# Effective nitrogen fugacity of uncracked ammonia

## Statement

A nitride surface exchanges nitrogen with ammonia and hydrogen, and both exchanges are at equilibrium. Exchange with gaseous N₂ is blocked. The gases are ideal, and all pressures are those at the surface. The surface then has the nitrogen chemical potential that N₂ of fugacity

$$f=p^\circ\left[\frac{K\,(p_A/p^\circ)}{(p_H/p^\circ)^{3/2}}\right]^2=\frac{\Pi^2p_A^2}{p_H^3},\qquad \Pi=Kp^\circ,$$

would impose. Here $p_A$ and $p_H$ are the partial pressures of NH₃ and H₂, $p^\circ=1$ bar, and $K$ is the dimensionless equilibrium constant of

$$\mathrm{NH_3=\tfrac12N_2+\tfrac32H_2}.$$

With pressures written as numbers in bar, $f=(Kp_A/p_H^{3/2})^2$. The fugacity $f$ labels a chemical potential; the mechanical pressure of the gas remains $P$.

For an NH₃–H₂ mixture of total pressure $P$ and ammonia mole fraction $x$, before any cracking,

$$f_0=\frac{\Pi^2}{P}\frac{x^2}{(1-x)^3}=\frac{P_*^2}{P},\qquad P_*=\frac{\Pi x}{(1-x)^{3/2}}.$$

At fixed composition and temperature, a lower total pressure therefore raises the fugacity.

If a fraction $\alpha$ of the ammonia has cracked in the gas,

$$f=\frac{\Pi^2}{P}\,\frac{x^2(1-\alpha)^2(1+\alpha x)}{(1-x+\tfrac32\alpha x)^3}.$$

### Regimes

Let $u=1-x$, $\delta=1-\alpha$ and

$$s=2-x+\frac{9x}{2(1-x)},\qquad c=\frac{9x}{2+x}-\frac{x}{1+x}.$$

| Parameter | Small side | Large side | Crossover |
|---|---|---|---|
| $x$, with $\alpha=0$ | $(\Pi^2/P)\,x^2(1+3x)$ | $(\Pi^2/P)\,u^{-3}(1-2u)$ | $x=2/5$ |
| $\alpha$, with $0<x<1$ | $f_0(1-s\alpha)$ | $\frac{\Pi^2}{P}\frac{x^2(1+x)}{(1+x/2)^3}\delta^2(1+c\delta)$ | $\alpha\sim1/s$ |
| $P$, with $\alpha=0$ | $f_0\gg P$ | $f_0\ll P$ | $P=P_*$ |
| $T$, with constant $\Delta H,\Delta S$ | $f\propto e^{-2\Delta H/RT}$ | $f\to f_\infty(1-2\Delta H/RT)$ | $T\sim2\Delta H/R$ |

## Numbers for GaN growth

The conditions are 1050 °C, 200 mbar and an ammonia fraction $x=$ 0.3. The reaction is modelled with an assumed enthalpy $\Delta H=$ 55 kJ/mol and an assumed entropy $\Delta S=$ 117 J/(mol K), both constant in temperature and referred to 1 bar. All results below belong to this model. It gives $K=$ 8710 and

- effective fugacity without cracking: $f_0=$ 9.96 × 10⁷ bar;
- nitrogen chemical potential relative to N₂ at 1 bar, $\tfrac12RT\ln(f_0/p^\circ)$: 101 kJ per mole of N;
- crossover pressure: $P_*=$ 4460 bar.

The next table takes assumed cracked fractions and compares $f$ with the actual N₂ partial pressure $p_N$.

| $\alpha$ | $f$ / bar | $p_N$ / mbar | $f/p_N$ |
|---|---|---|---|
| 0.1 | 6.89 × 10⁷ | 2.91 | 2.37 × 10¹⁰ |
| 0.5 | 1.24 × 10⁷ | 13.0 | 9.51 × 10⁸ |
| 0.9 | 3.21 × 10⁵ | 21.3 | 1.51 × 10⁷ |
| 0.999 | 29.2 | 23.1 | 1270 |

Equality $f=p_N$ is reached when the uncracked fraction has fallen to 2.81 × 10⁻⁵. Above that fraction, ammonia supplies a higher nitrogen chemical potential than the N₂ beside it.

The effective fugacity $f$ is compared with the actual N₂ partial pressure $p_N$ as the uncracked fraction $1-\alpha$ varies, at 1050 °C, 200 mbar and $x=$ 0.3. Toward complete cracking $f$ falls as the square of the uncracked fraction, while $p_N$ levels off at 23.1 mbar. The curves therefore cross only when almost no ammonia is left.

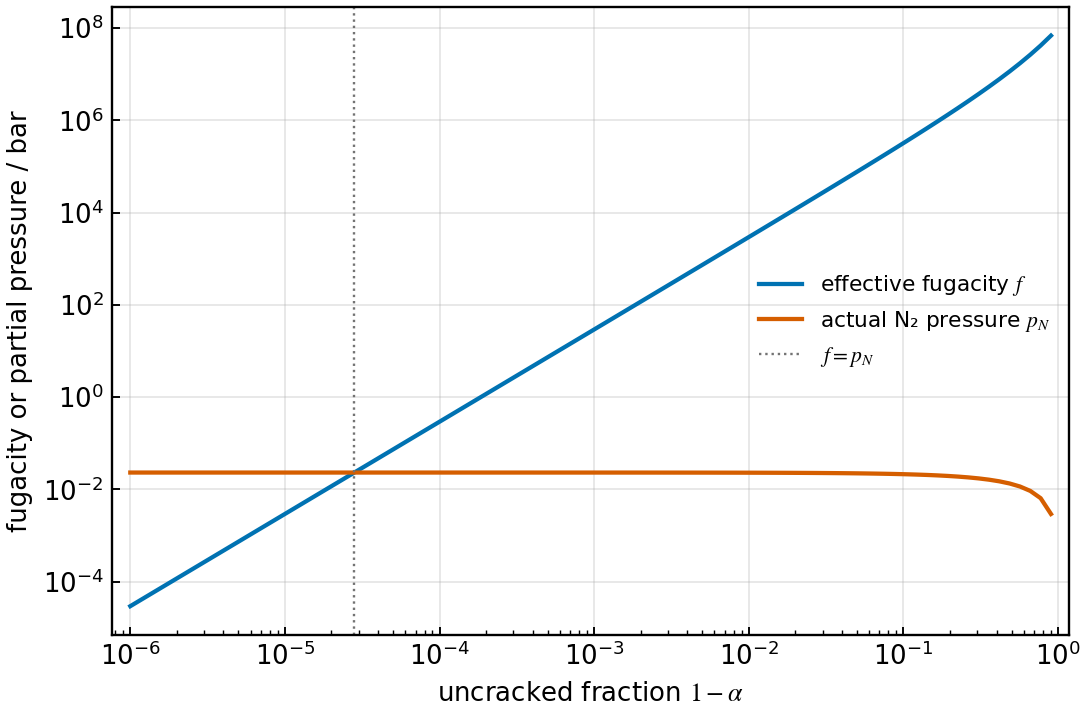

## Proof of the fugacity formula

Equilibrium of the surface with NH₃ and H₂ fixes the chemical potential of surface nitrogen:

$$\mu_N=\mu_{NH_3}-\tfrac32\mu_{H_2}.$$

The effective fugacity is defined by $\mu_N=\tfrac12[\mu^\circ_{N_2}+RT\ln(f/p^\circ)]$. For the ideal gases, $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$. The equilibrium constant obeys

$$RT\ln K=\mu^\circ_{NH_3}-\tfrac12\mu^\circ_{N_2}-\tfrac32\mu^\circ_{H_2}.$$

Substitution gives

$$\tfrac12\ln\frac f{p^\circ}=\ln K+\ln\frac{p_A}{p^\circ}-\tfrac32\ln\frac{p_H}{p^\circ},$$

and exponentiation gives the stated result. The partial pressure of N₂ does not enter, because its exchange with the surface is blocked.

**Consequence for gallium.** If solid GaN has a fixed chemical potential, the condition $\mu_{Ga}+\mu_N=\mu_{GaN}$ makes the equilibrium gallium activity proportional to $f^{-1/2}$. Relative to its value under N₂ of fugacity 1 bar, it is $(p^\circ/f_0)^{1/2}=(p^\circ P)^{1/2}/P_*$. In the model this ratio is 1.00 × 10⁻⁴.

## Dimensional analysis

The reaction raises the number of gas molecules by one per NH₃. Changing the standard pressure from $p^\circ$ to $p^{\circ\prime}$ therefore changes $K$ to $Kp^\circ/p^{\circ\prime}$, while $\Pi=Kp^\circ$ stays fixed. The four pressures $f,p_A,p_H,\Pi$ must obey

$$\frac f\Pi=\Phi\!\left(\frac{p_A}\Pi,\frac{p_H}\Pi\right).$$

Dimensions leave $\Phi$ open; the equilibrium condition fixes it as $\Phi(a,h)=a^2/h^3$.

Three scalings follow at fixed temperature:

- doubling $p_A$ at fixed $p_H$ multiplies $f$ by 4;
- doubling $p_H$ at fixed $p_A$ divides $f$ by 8;
- doubling both divides $f$ by 2.

## Composition

For small $x$, $(1-x)^{-3}=1+3x+O(x^2)$ gives the first entry of the regime table. For small $u$, $(1-u)^2/u^3=u^{-3}(1-2u+u^2)$ gives the opposite entry. Between them,

$$\frac{\partial\ln f_0}{\partial x}=\frac2x+\frac3{1-x}.$$

The first term comes from added ammonia, the second from removed hydrogen. They are equal at $x=2/5$. At the fraction $x=$ 0.3 of the setting, the two-term small-$x$ form gives 0.652 of the full $f_0$.

A second crossover compares ammonia with pure N₂ at the same total pressure. Let $\varepsilon=P/\Pi$. The condition $f_0=P$ reads $x=\varepsilon(1-x)^{3/2}$, so for small $\varepsilon$

$$x_*=\varepsilon\left(1-\tfrac32\varepsilon+O(\varepsilon^2)\right).$$

For the setting $x_*=$ 2.30 × 10⁻⁵. Since $f_0$ increases with $x$, a larger ammonia fraction gives $f_0>P$.

## Cracking

One mole of feed contains $x$ moles of NH₃ and $1-x$ moles of H₂. After cracking it contains

$$n_A=x(1-\alpha),\quad n_H=1-x+\tfrac32\alpha x,\quad n_N=\tfrac12\alpha x,\quad n=1+\alpha x.$$

Inserting $p_i=Pn_i/n$ into $\Pi^2p_A^2/p_H^3$ gives the formula for $f(\alpha)$.

**Little cracking.** Differentiation at $\alpha=0$ gives $\partial\ln f/\partial\alpha=-s$. The three parts of $s$ are the loss of ammonia, $2$; the dilution by added molecules, $-x$; and the added hydrogen, $9x/[2(1-x)]$. The linear loss would equal $f_0$ at $\alpha=1/s$, which sets the crossover scale. For the setting it is 0.276.

**Hydrogen supply.** Cracking produces as much hydrogen as the feed supplied at

$$\alpha_H=\frac{2(1-x)}{3x}.$$

This value lies within the physical range $\alpha\le1$ if $x\ge2/5$. For the setting $\alpha_H=$ 1.56, so supplied hydrogen remains the larger part at every extent of cracking.

**Pure ammonia feed.** At $x=1$ the divergence of $f_0$ is replaced by

$$f=\frac{8\Pi^2}{27P}\frac{(1-\alpha)^2(1+\alpha)}{\alpha^3}
=\frac{8\Pi^2}{27P\alpha^3}\left[1-\alpha+O(\alpha^2)\right].$$

When $u$ and $\alpha$ are both small, the leading form is $f\simeq(\Pi^2/P)(u+\tfrac32\alpha)^{-3}$. Its crossover is $\alpha=2u/3$. On the supplied-hydrogen side the first correction factor from cracking is $1-9\alpha/(2u)$; on the cracking side the first factor from supplied hydrogen is $1-2u/\alpha$.

**Nearly complete cracking.** Setting $\alpha=1-\delta$ and expanding the logarithm of $f/\delta^2$ gives the coefficient $c$ in the regime table. The comparison with the actual N₂ pressure uses

$$S=\frac f{p_N}=\frac1{\varepsilon^2}\frac{2x(1-\alpha)^2(1+\alpha x)^2}{\alpha(1-x+\tfrac32\alpha x)^3}.$$

Its logarithmic derivative is

$$\frac{\partial\ln S}{\partial\alpha}=-\frac2{1-\alpha}+\frac{2x}{1+\alpha x}-\frac1\alpha-\frac{9x/2}{1-x+\tfrac32\alpha x}<0,$$

because $2x/(1+\alpha x)\le2\le2/(1-\alpha)$. Thus $S$ falls from infinity at $\alpha\to0$ to zero at $\alpha\to1$ and equals one at a single extent. Near complete cracking, $S=(\delta/\delta_0)^2[1+b\delta+O(\delta^2)]$, with

$$\delta_0=\frac{\varepsilon}{1+x}\sqrt{\frac{(1+x/2)^3}{2x}},\qquad
b=1-\frac{2x}{1+x}+\frac{9x}{2+x}.$$

Taking the square root of $S=1$ and solving to second order yields

$$\delta_{eq}=\delta_0\left(1-\tfrac12b\delta_0+O(\delta_0^2)\right).$$

This is the uncracked fraction quoted with the numerical results. At fixed $x>0$ it scales as $P/\Pi$ to leading order.

## Total pressure

For ideal gases at fixed $x$, $f_0P=P_*^2$ has no correction in $P$. A leading correction follows from the model equation of state

$$v=\frac{RT}{P}+\sum_i y_ib_i,$$

where $v$ is the molar volume, $y_i$ are mole fractions and $b_i$ are constants. The excess partial molar volume is $b_i$, so integration from zero pressure adds $b_iP$ to $\mu_i$. Hence

$$f=f_0\exp\frac{BP}{RT}=f_0\left(1+\frac{BP}{RT}+\cdots\right),\qquad B=2b_A-3b_H.$$

For an assumed $B=$ 20 cm³/mol, the relative correction at the setting is 3.64 × 10⁻⁵. It reaches order one at $P=RT/|B|=$ 5500 bar. The value of $P_*$ quoted above uses the ideal-gas premise.

## Temperature

With constant $\Delta H$ and $\Delta S$,

$$K=\exp\left(\frac{\Delta S}R-\frac{\Delta H}{RT}\right).$$

At fixed $x$, $\alpha$ and $P$, the local exponent is $m=\partial\ln f/\partial\ln T=2\Delta H/(RT)$. For the setting $m=$ 10.0. A relative temperature change $\tau=\Delta T/T$ gives

$$\frac{f(T+\Delta T)}{f(T)}=\exp\frac{m\tau}{1+\tau}
=1+m\tau+m\left(\frac m2-1\right)\tau^2+O(\tau^3).$$

The linear term reaches one at $\Delta T=T/m=$ 132 K. In the formal high-temperature limit, expansion of $K^2$ gives $f_\infty(1-2\Delta H/RT)$, where $f_\infty$ is obtained by replacing $K$ with $e^{\Delta S/R}$. The scale $2\Delta H/R$ is 1.32 × 10⁴ K, so the setting lies on the exponential side.

Finally, $f_0=P$ at

$$T_*=\frac{\Delta H}{\Delta S-R\ln\left[(P/p^\circ)(1-x)^{3/2}/x\right]},$$

provided the denominator is positive. For the chosen composition and pressure $T_*=$ 441 K. Because $\Delta H>0$, $f_0$ exceeds $P$ above this temperature.